IMAGE-FORCE CORRECTION TO THE TRIANGULAR-BARRIER EXPONENT

RESULT

The image force multiplies the Fowler-Nordheim exponent by a factor v(f). For small f

  v(f) = 1 − [(9/8) ln 2 + 3/16] f + (3/16) f ln f + o(f),  f = q³F/(4πεφ²).

In a thin layer next to the metal the image term must not be expanded; this layer affects the coefficient of f.

PREMISES AND CONVENTIONS

SI units; ln is the natural logarithm.
- q > 0 is the elementary charge and F > 0 the magnitude of the field, taken as uniform across the barrier.
- φ is an energy: the barrier height above the metal's Fermi level, before image lowering.
- x runs from the metal surface into the semiconductor. ε is the permittivity in the image term, m the tunnelling mass.
- The electron tunnels at the Fermi level, which is the zero of energy. The metal acts as a perfect conductor.

The barrier is then

  V(x) = φ − qFx − q²/(16πεx).

In the WKB approximation the transmission is D = exp(−G), with

  G = (2√2/ħ) ∫ √(mV) dx

taken between the two zeros of V. Put x = (φ/qF) u and a = f/4. Then V/φ = 1 − u − a/u, and

  G = G₀ v,  G₀ = 4√2 √m φ^(3/2)/(3ħqF),
  v = (3/2) ∫ √(1 − u − a/u) du from u₋ to u₊,
  u± = [1 ± √(1 − f)]/2.

Without the image term the integral is 2/3, so v = 1. The maximum of V/φ is 1 − √f, so a barrier remains for 0 < f < 1.

THE MODEL CONTACT

The setting is modelled on reverse-biased Ni on n-type 4H-SiC at F = 2 × 10⁶ V/cm. The barrier height φ = 1.5 eV, the relative permittivity 10 and the mass m = 0.4 mₑ are assumed. The numbers below therefore belong to the model, not to a real contact. They give

  f = 0.0128,  G₀ = 39.7.

WRONG ATTEMPT: DO NOT USE

"Since f is small, expand the root to first order in a:

  (W)  √(1 − u − a/u) ≈ √(1 − u) − a/[2u√(1 − u)]  for all 0 < u < 1.

Integrate from a lower limit η to 1. With s = √(1 − u) both integrals are elementary:

  v_η = (1 − η)^(3/2) − (3f/8) ln{[1 + √(1 − η)]/√η}.

The interface is at u = 0, so let η → 0. The first term tends to 1 and the second to −∞. Hence v = −∞ for every f > 0: however weak the image force, it destroys the barrier."

This conclusion is wrong.

THE SYMPTOM

Take 0 < f < 1. Between u₋ and u₊ the true integrand is at least zero and smaller than √(1 − u). The interval lies inside 0 < u < 1. Therefore

  0 < v < 1.

The value −∞ violates this bound. It would also make D = exp(−G₀v) infinite, whereas G ≥ 0 requires D ≤ 1.

THE FAULTY LINE

The fault is in line (W), in the words "for all 0 < u < 1". The expansion needs a/[u(1 − u)] ≪ 1. At u = a this ratio is 1/(1 − a), which is not small, however small f is.

For 0 < u < u₋ the barrier lies below the electron's energy. That layer is classically allowed and does not belong to the integral. Line (W) nevertheless assigns it a negative contribution that diverges. In the model the layer ends at x₋ = u₋φ/(qF) = 0.0241 nm.

The ratio also fails to be small near u = 1. There the first-order term behaves as 1/√(1 − u), which is integrable. The region within a distance of order f from that end contributes O(f^(3/2)), and so does the remainder of the expansion near it.

MENDED DERIVATION

Split the integral at δ = f^(3/4). As f → 0 this gives f ≪ δ ≪ 1, and both δ² and f²/δ are o(f).

1. Inner part, u < δ. Keep the image term inside the root and drop u beside 1. This costs O(δ²), including the shift of the turning point from u₋ = a + O(a²) to a:

  ∫ √(1 − a/u) du from a to δ
  = √[δ(δ − a)] − a ln{[√δ + √(δ − a)]/√a}
  = δ − a/2 − (a/2) ln(4δ/a) + O(a²/δ).

2. Outer part, u > δ. Here a/u ≤ a/δ is small, and the first-order expansion is allowed, with the far end treated as above:

  ∫ {√(1 − u) − a/[2u√(1 − u)]} du from δ to 1
  = (2/3)(1 − δ)^(3/2) − a ln{[1 + √(1 − δ)]/√δ}
  = 2/3 − δ − (a/2) ln(4/δ) + O(δ²) + O(aδ).

3. Sum. The terms ±δ cancel, and so does ln δ:

  2/3 − (a/2)[1 + ln(16/a)] + o(f).

4. Multiply by 3/2 and insert a = f/4:

  v = 1 − (3f/16)[1 + 6 ln 2 − ln f] + o(f).

This is the result at the top of the page.

It follows that (v − 1)/f → −∞ as f → 0. The function v has no finite slope at f = 0 and hence no Taylor series there. The correction itself still vanishes, because f ln f → 0.

SIZE OF THE ERROR

For the model contact:
- v from the small-f formula: 0.97716
- v from numerical integration between u₋ and u₊: 0.97714
- exponent with image force: G = 38.8
- factor by which the image force raises D: 2.48

The wrong attempt has an infinite error in the exponent. Its growth shows when the lower limit η is moved towards the interface. The last entry is the wrong D divided by the D from numerical integration:

  η = 10⁻⁶:  v_η = 0.9635,  ratio 1.72
  η = 10⁻¹²:  v_η = 0.9304,  ratio 6.40
  η = 10⁻²⁴:  v_η = 0.8640,  ratio 88.9

For η → 0, v_η approaches 1 − (3f/16) ln(4/η), so the ratio grows without bound.

Stopping the wrong integral at η = a removes the infinity but not the mistake. To order f it gives

  v_cut = 1 − [(3/4) ln 2 + 3/8] f + (3/16) f ln f.

The logarithmic term is right, but the coefficient of f is not:

  v_cut − v = [(3/8) ln 2 − 3/16] f + o(f).

In the model this leading difference makes the exponent too large by 0.037. The missing piece comes from the inner region, where the full root has to be integrated.

(1 − v)/f, the reduction of v per unit of f, is plotted against f on a logarithmic axis for the numerical integration, the small-f formula and v_cut; it depends on f alone, and the vertical line marks the model contact at f = 0.0128. Towards small f the formula merges with the numerical integration, and both keep rising as the logarithm requires. The curve for v_cut has the same slope as the formula but stays below it by a constant amount, the error in the coefficient of f.

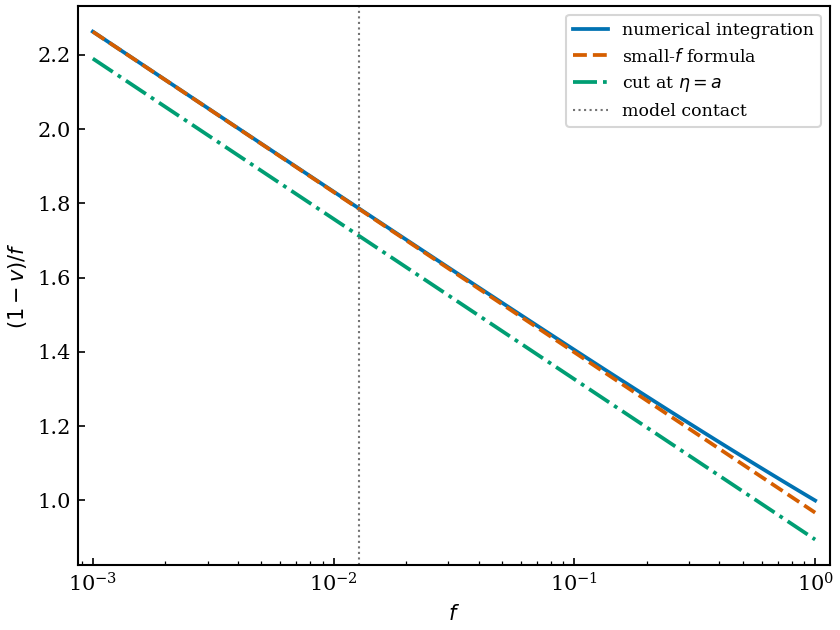

